\section{The extended Koopmans theorem and the response of a detachment energy}

\subsection{System and question}

Two electrons of mass $m^*m_e$ move around a fixed point charge in a uniform medium of relative permittivity $\varepsilon$. Lengths are measured in units of $a_0\varepsilon/m^*$ and energies in units of $E_hm^*/\varepsilon^2$, where $a_0$ is the Bohr radius and $E_h$ the hartree. The nonrelativistic Hamiltonian is
\begin{equation}
H=h(1)+h(2)+\frac{\lambda}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r}.
\label{eq:H}
\end{equation}
The reference system has $Z=\lambda=1$. For $m^*=\varepsilon=1$ it is the ion H$^-$; in a model semiconductor with one isotropic parabolic band it is a donor holding two electrons. The detachment energy $I$ is the energy needed to go from the singlet ground state to the one-electron ground state and a free electron at rest.

In which direction, and by how much, do $I$ and the range of the electron density change when the repulsion $\lambda$, the charge $Z$ or the permittivity $\varepsilon$ is raised, or when the nucleus of H$^-$ is given a finite mass? One parameter is changed at a time.

\subsection{The variational equation}

For $N$ electrons in orthonormal spin orbitals write
\begin{equation}
H=\sum_{pq}h_{pq}a_p^\dagger a_q+\frac12\sum_{pqrs}v_{pq,rs}\,a_p^\dagger a_q^\dagger a_sa_r ,
\end{equation}
where $v_{pq,rs}=v_{qp,sr}$ are the matrix elements of the pair interaction. If the orbital set is finite, $H$ means the operator restricted to it. Let $\Psi$ be a normalised eigenstate of $H$ with energy $E$, which in a finite set is a full configuration interaction state. Its reduced density matrices are
\begin{equation}
\gamma_{pq}=\langle a_p^\dagger a_q\rangle,\qquad \Gamma_{pr,st}=\langle a_p^\dagger a_r^\dagger a_ta_s\rangle .
\end{equation}
Take $\Phi=\sum_qc_qa_q\Psi$ as a trial state for $N-1$ electrons. Since $Ea_q\Psi=a_qH\Psi$, its energy above $E$ is
\begin{equation}
\frac{\langle\Phi|H-E|\Phi\rangle}{\langle\Phi|\Phi\rangle}=\frac{c^\dagger Fc}{c^\dagger\gamma c},\qquad F_{pq}=\langle a_p^\dagger[H,a_q]\rangle .
\label{eq:quot}
\end{equation}
The quotient is stationary when
\begin{equation}
Fc=I_k\,\gamma c .
\label{eq:ekt}
\end{equation}
The commutator $[H,a_q]=-\sum_rh_{qr}a_r-\sum_{rst}v_{qr,st}a_r^\dagger a_ta_s$ gives
\begin{equation}
F_{pq}=-\sum_r\gamma_{pr}h_{qr}-\sum_{rst}\Gamma_{pr,st}\,v_{qr,st},
\label{eq:F}
\end{equation}
which is minus the generalised Fock matrix. Equations~\eqref{eq:ekt} and \eqref{eq:F} are the extended Koopmans theorem: they yield removal energies from $\gamma$ and $\Gamma$.

In the natural orbitals $\gamma$ is diagonal, with occupations $n_p$. An orbital with $n_p=0$ has $a_p\Psi=0$ and is dropped; the roots $I_k$ are then the eigenvalues of $F_{pq}/\sqrt{n_pn_q}$. The numbers $E+I_k$ are Ritz values of the $(N-1)$-electron Hamiltonian, so the Rayleigh--Ritz theorem gives
\begin{equation}
I_k\ge E_k^{(N-1)}-E ,
\label{eq:bound}
\end{equation}
with roots and discrete levels counted upwards from $k=0$ with their multiplicities.

If a Hartree--Fock determinant is put into Eq.~\eqref{eq:F}, $\gamma$ projects on the occupied orbitals and $\Gamma_{pr,st}=\gamma_{ps}\gamma_{rt}-\gamma_{pt}\gamma_{rs}$. Among these orbitals $F_{pq}=-f_{qp}$, where $f_{qp}=h_{qp}+\sum_{r\,\mathrm{occ}}(v_{qr,pr}-v_{qr,rp})$ is the Fock matrix. The roots become minus the orbital energies, the Koopmans values. The proof of Eq.~\eqref{eq:bound} requires an eigenstate and does not cover them.

\subsection{Two electrons}

With real orthonormal spatial orbitals a singlet is $\Psi=\sum_{pq}C_{pq}a_{p\alpha}^\dagger a_{q\beta}^\dagger|0\rangle$, where $C$ is real and symmetric. The Schr\"odinger equation reads $hC+Ch+G=EC$, with $G_{pq}=\sum_{rs}v_{pq,rs}C_{rs}$. For the removal of an $\alpha$ electron,
\begin{equation}
\gamma=C^2,\qquad F=-\gamma h-CG=C(h-E)C .
\label{eq:two}
\end{equation}
The remaining electron occupies the orbital $Cc$. The roots are therefore the Ritz values of $h$ in the span of the occupied natural orbitals, less $E$. Suppose that this span contains the hydrogenic $1s$ orbital. The lowest root then has $\Phi$ equal to the one-electron ground state, and
\begin{equation}
I_0=I=-\frac{Z^2}{2}-E .
\label{eq:root}
\end{equation}
Restricting the orbital set cannot lower $E$. The value of Eq.~\eqref{eq:root} in a finite set is thus a lower bound to the detachment energy of the unrestricted Hamiltonian~\eqref{eq:H}.

For the unrestricted problem the same root fixes the tail of the density. Expand the spatial function as $\sum_kd_k(\mathbf r)\phi_k(\mathbf r')$ in the eigenfunctions of $h$, continuum included, with energies $e_k$; the density is $\rho=2\sum_k|d_k|^2$. For $r\gg r'$ keep the monopole term $\lambda/r$ of the repulsion. The channels then decouple:
\begin{equation}
\Bigl(-\frac12\nabla^2-\frac{Z-\lambda}{r}+e_k-E\Bigr)d_k=0 .
\end{equation}
The slowest decay belongs to $k=0$, where $e_0-E=I$. For $I>0$ the form $d_0\propto r^{b-1}e^{-\kappa r}$ cancels the terms of relative order $1$ and $1/r$ if $\kappa^2=2I$ and $b=(Z-\lambda)/\kappa$. Hence
\begin{equation}
\rho\sim r^{2b-2}e^{-r/\ell},\qquad \ell=\frac{1}{2\kappa}=\frac{1}{2\sqrt{2I}} .
\label{eq:tail}
\end{equation}
At fixed electron mass, $\delta\ell/\ell=-\delta I/(2I)$ to first order.

\subsection{Predictions by reasoning}

Let $H$ depend on a parameter $\theta$ in a fixed orbital set. Take $\Psi$ nondegenerate, and $\Psi$ and $\Phi$ normalised and differentiable, with primes for derivatives. Differentiating $I=\langle\Phi|H|\Phi\rangle-E$ and using the Hellmann--Feynman theorem for $E$ gives
\begin{equation}
\frac{dI}{d\theta}=\langle\Phi|H'|\Phi\rangle-\langle\Psi|H'|\Psi\rangle+2\,\mathrm{Re}\,\langle\Phi'|H-E-I|\Phi\rangle .
\label{eq:resp}
\end{equation}
Under the premise of Eq.~\eqref{eq:root}, $\Phi$ is an eigenstate with energy $E+I$, and the last term vanishes. Below, $I_{\mathrm r}$ and $\kappa_{\mathrm r}$ denote reference values, and all derivatives are taken at the reference point.

\paragraph{Stronger repulsion.} The operator $1/r_{12}$ has no effect on the one-electron state $\Phi$, so
\begin{equation}
\frac{\partial I}{\partial\lambda}=-W,\qquad W=\langle 1/r_{12}\rangle>0 .
\label{eq:lam}
\end{equation}
The detachment energy falls and the tail lengthens. To estimate the size, place the outer electron at a distance $1/\kappa_{\mathrm r}$ from the inner one. Then $W\approx\kappa_{\mathrm r}$ and $\delta I/I\approx-(2/\kappa_{\mathrm r})\,\delta\lambda$, so weak binding amplifies the relative change.

The energy $E$ is a minimum over functions linear in $\lambda$ and is therefore concave. Hence $I$ is convex and lies on or above its tangent:
\begin{equation}
I(\lambda)\ge I_{\mathrm r}-W(\lambda-1).
\label{eq:convex}
\end{equation}
At $\lambda=0$, where $I=1/2$, this gives $W\le1/2-I_{\mathrm r}$. It also shows that binding persists for $\lambda<1+I_{\mathrm r}/W$.

\paragraph{Larger central charge.} Measuring lengths in units of $1/Z$, with the orbitals scaled in the same way, turns $H(Z,\lambda)$ into $Z^2H(1,\lambda/Z)$. Therefore
\begin{equation}
I(Z,\lambda)=Z^2I(1,\lambda/Z),\qquad \frac{\partial I}{\partial Z}=2I_{\mathrm r}+W .
\label{eq:Z}
\end{equation}
The detachment energy rises and the tail shortens, with $\delta I/I\approx(2+2/\kappa_{\mathrm r})\,\delta Z$. To first order the effect exceeds in magnitude that of an equal change in $\lambda$.

\paragraph{Larger permittivity.} In the units of the reference system, multiplying $\varepsilon$ by $1+s$ sets $Z=\lambda=1/(1+s)$. The terms in $W$ cancel between Eqs.~\eqref{eq:lam} and \eqref{eq:Z}, leaving $\delta I/I=-2s$ to first order, without amplification. For finite $s$, Eq.~\eqref{eq:Z} gives $I=I_{\mathrm r}/(1+s)^2$, and $\ell$ grows by the factor $1+s$.

\paragraph{Finite nuclear mass.} Give the nucleus of H$^-$ the mass $Mm_e$ and put $\xi=1/(M+1)$. Removing the centre-of-mass motion replaces the electron mass by the reduced mass $1-\xi$ and adds $\mathbf p_1\cdot\mathbf p_2/M$. With lengths in units of $1/(1-\xi)$,
\begin{equation}
H_\xi=(1-\xi)\,(H+\xi\,\mathbf p_1\cdot\mathbf p_2),\qquad \frac{dI}{d\xi}=-(I_{\mathrm r}+K),
\label{eq:mass}
\end{equation}
where $K=\langle\mathbf p_1\cdot\mathbf p_2\rangle$.

To predict the sign of $K$, consider the function $\varphi(r_1)\varphi(r_2)(1-\eta\,\mathbf r_1\cdot\mathbf r_2)$ with $\varphi$ real, spherical and normalised. To first order in $\eta$ its energy changes by $-2\eta\langle\mathbf r_1\cdot\mathbf r_2/r_{12}\rangle$, averaged over the uncorrelated product. The average picks out the dipole term of $1/r_{12}$ and is positive, so the repulsion favours $\eta>0$. For Cartesian components $x_j$ one has $\int\varphi\,\partial_i(x_j\varphi)\,d^3r=\delta_{ij}/2$, which gives $K=3\eta/2>0$ to the same order. The prediction is that $I$ falls by a fraction larger than $\xi$. The outer electron and the neutral atom separate with reduced mass $1/(1+\xi)$, so Eq.~\eqref{eq:tail} is used with $\kappa^2=2I/(1+\xi)$ in this case.

\subsection{Calculation}

The assumed orbital set of the model consists of four $s$ functions $e^{-\zeta r}$ with $\zeta=1/4,\,1/2,\,1,\,2$ and three $p$ shells with radial parts $re^{-\chi r}$, $\chi=1/2,\,1,\,2$. It contains the $1s$ orbital. The singlet of zero angular momentum is
\begin{equation}
\Psi=\sum_{ab}A_{ab}\,e^{-\zeta_ar_1-\zeta_br_2}+\mathbf r_1\cdot\mathbf r_2\sum_{ab}B_{ab}\,e^{-\chi_ar_1-\chi_br_2},
\end{equation}
with symmetric $A$ and $B$, which have 16 independent elements together.

Angular integrals are taken as averages. Two radial functions of angular momentum $l$ with exponents $\zeta$, $\zeta'$ and sum $\sigma$ have the overlap $S=(2l+2)!/\sigma^{2l+3}$ and, at $Z=1$, the element $h=S\,[\zeta\zeta'/2-\sigma/(2l+2)]$. Products of such factors between two $p$ configurations carry the weight $1/3$. Let $y$ and $w$ be the sums of the exponents of electrons 1 and 2. The multipole expansion of $1/r_{12}$ gives the elements $R_{20}$, $R_{31}/3$ and $R_{40}/3+2R_{42}/15$ in the $ss$, $sp$ and $pp$ blocks, where
\begin{equation}
R_{nk}=(2n)!\int_0^1t^{n+k}\left[(y+wt)^{-2n-1}+(w+yt)^{-2n-1}\right]dt .
\end{equation}
The operator $\mathbf p_1\cdot\mathbf p_2$ connects $s$ with $p$ configurations through the element $-12\zeta_a\zeta_b/(yw)^4$. Since $C$ is block diagonal in $l$, the $s$ block of Eq.~\eqref{eq:two} can be solved by itself. In the nonorthogonal functions it reads
\begin{equation}
\gamma=SASAS,\qquad F=-SA\,(SAh+G),
\label{eq:nonorth}
\end{equation}
where $G$ contains the contributions of both $A$ and $B$.

The reference ground state has $E=-0.52615$. Its two leading $s$ natural orbitals have occupations $0.9403$ and $0.0461$ per spin. The other two occupations are positive, so $A$ is invertible and the premise of Eq.~\eqref{eq:root} holds. The lowest root of Eq.~\eqref{eq:ekt} is $I_{\mathrm r}=0.02615$, in agreement with Eq.~\eqref{eq:root}. For H$^-$ this is 0.712 eV, the model's lower bound to the detachment energy at infinite nuclear mass. Restricting $c$ in Eq.~\eqref{eq:quot} to the single function with $\zeta=1$ gives 3.34 eV, and restricting it to $\zeta=1/4$ gives 1.50 eV. Both exceed the lowest root, as Eq.~\eqref{eq:bound} requires.

Decay lengths are obtained by inserting the model's $I$ into Eq.~\eqref{eq:tail}. The reference values are $\kappa_{\mathrm r}=0.229$ and, for H$^-$, $\ell=1.16$~\AA. The two expectation values that govern the response are $W=0.308$ and $K=0.0367$.

Table~\ref{tab:resp} applies a fractional increase $s=0.01$ to $\lambda$, $Z$ and $\varepsilon$ in turn, and then lowers the nuclear mass from infinity to that of the proton, $\xi=0.000544$. The recalculated values come from the ground eigenvalue of each changed Hamiltonian through Eqs.~\eqref{eq:root}, \eqref{eq:Z} and \eqref{eq:mass}. For the change in $\lambda$, rebuilding $F$ and $\gamma$ from the new state and solving Eq.~\eqref{eq:ekt} gives the same value.

\begin{table}[ht]
\centering
\caption{Response of the model. The estimate uses $W\approx\kappa_{\mathrm r}$ and omits $K$; the first-order column uses the computed $W$ and $K$. The last two columns are recalculated values, with $\delta I$ given for H$^-$.}
\label{tab:resp}
\begin{tabular}{lrrrrr}
\hline
 & \multicolumn{3}{c}{$\delta I/I_{\mathrm r}$ (\%)} & & \\
Change & estimate & first order & recalculated & $\delta I$ (meV) & $\delta\ell/\ell$ (\%) \\
\hline
$\lambda$ raised & $-8.75$ & $-11.76$ & $-11.67$ & $-83.1$ & $6.40$ \\
$Z$ raised & $10.75$ & $13.76$ & $13.98$ & $99.5$ & $-6.33$ \\
$\varepsilon$ raised & $-2.00$ & $-2.00$ & $-1.97$ & $-14.0$ & $1.00$ \\
proton mass & $-0.054$ & $-0.131$ & $-0.131$ & $-0.93$ & $0.093$ \\
\hline
\end{tabular}
\end{table}

All four signs are as predicted, and each first-order value agrees with the recalculated one to within one part in twenty. The computed $W$ is 1.35 times the estimate $\kappa_{\mathrm r}$ and lies below the limit $1/2-I_{\mathrm r}=0.474$. The loss on raising $\lambda$ is smaller than its first-order value, in accord with Eq.~\eqref{eq:convex}. Raising $Z$ gains more than five times what the same fractional rise of $\varepsilon$ loses, because the permittivity weakens attraction and repulsion together. Finally, $K$ is positive and equals 1.40 times $I_{\mathrm r}$, so the finite nuclear mass lowers $I$ by more than the fraction $\xi$.

For a donor in a model semiconductor with assumed $m^*=0.3$ and $\varepsilon=12$, the reference values become $I=1.48$~meV and $\ell=4.63$~nm. The relative changes in the first three rows of Table~\ref{tab:resp} carry over, since $m^*$ and $\varepsilon$ enter through the units. The rise in permittivity lowers the donor's detachment energy by 0.029 meV, and the rise in central charge increases it by 0.207 meV. Multiplying $m^*$ by $1+s$ multiplies $I$ by $1+s$ and divides $\ell$ by the same factor.

A large enough increase of the repulsion removes the binding in the model. By Eq.~\eqref{eq:root}, $I$ vanishes at $Z=1$ when $\lambda$ reaches the largest eigenvalue $\lambda_{\mathrm c}$ of
\begin{equation}
-\Bigl[h(1)+h(2)+\frac12\Bigr]\Psi=\lambda\,\frac{1}{r_{12}}\,\Psi
\end{equation}
in the orbital set. Equation~\eqref{eq:convex} predicts $\lambda_{\mathrm c}\ge1+I_{\mathrm r}/W=1.0850$, and the diagonalisation gives $\lambda_{\mathrm c}=1.0919$. Because the model's $I$ is a lower bound, the unrestricted Hamiltonian~\eqref{eq:H} binds the second electron for $0\le\lambda<\lambda_{\mathrm c}$ at $Z=1$ and, by Eq.~\eqref{eq:Z}, for $Z>1/\lambda_{\mathrm c}=0.9158$ at $\lambda=1$.

The plot below shows $I/I_{\mathrm r}$ when one of $Z$, $\varepsilon$ and $\lambda$ is multiplied by $1+s$ with the other two fixed: the exact scaling for $\varepsilon$, the tangent of Eq.~\eqref{eq:convex} for $\lambda$, and for $Z$ the bound $I\ge(1+s)^2I_{\mathrm r}+Ws(1+s)$, which follows from that tangent and Eq.~\eqref{eq:Z}. The points are the recalculated values at $s=0.01$ and the loss of binding at $s=\lambda_{\mathrm c}-1=0.0919$, a little beyond the zero of the tangent at $s=0.0850$. Changing the attraction or the repulsion alone moves $I$ steeply, whereas the permittivity, which weakens both together, has a much smaller effect.

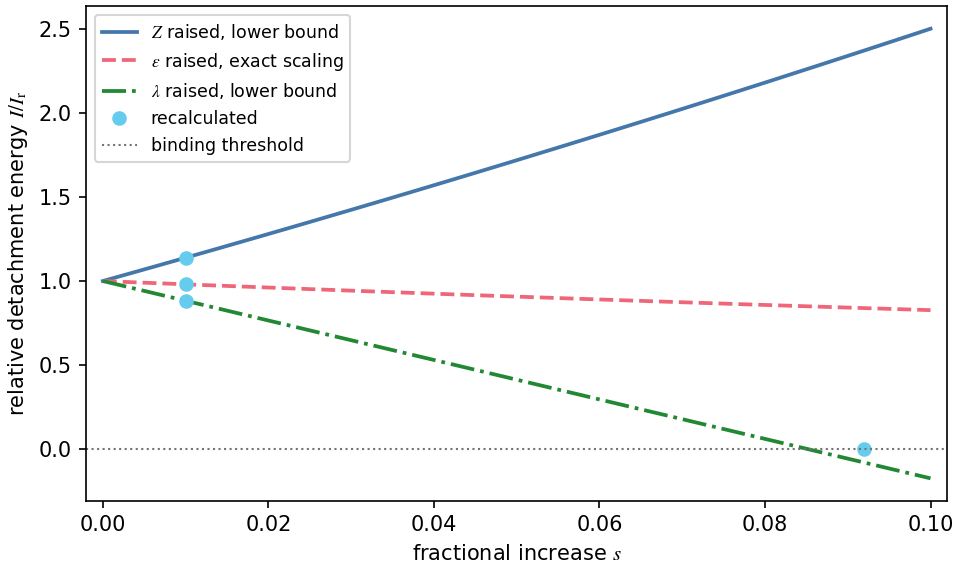

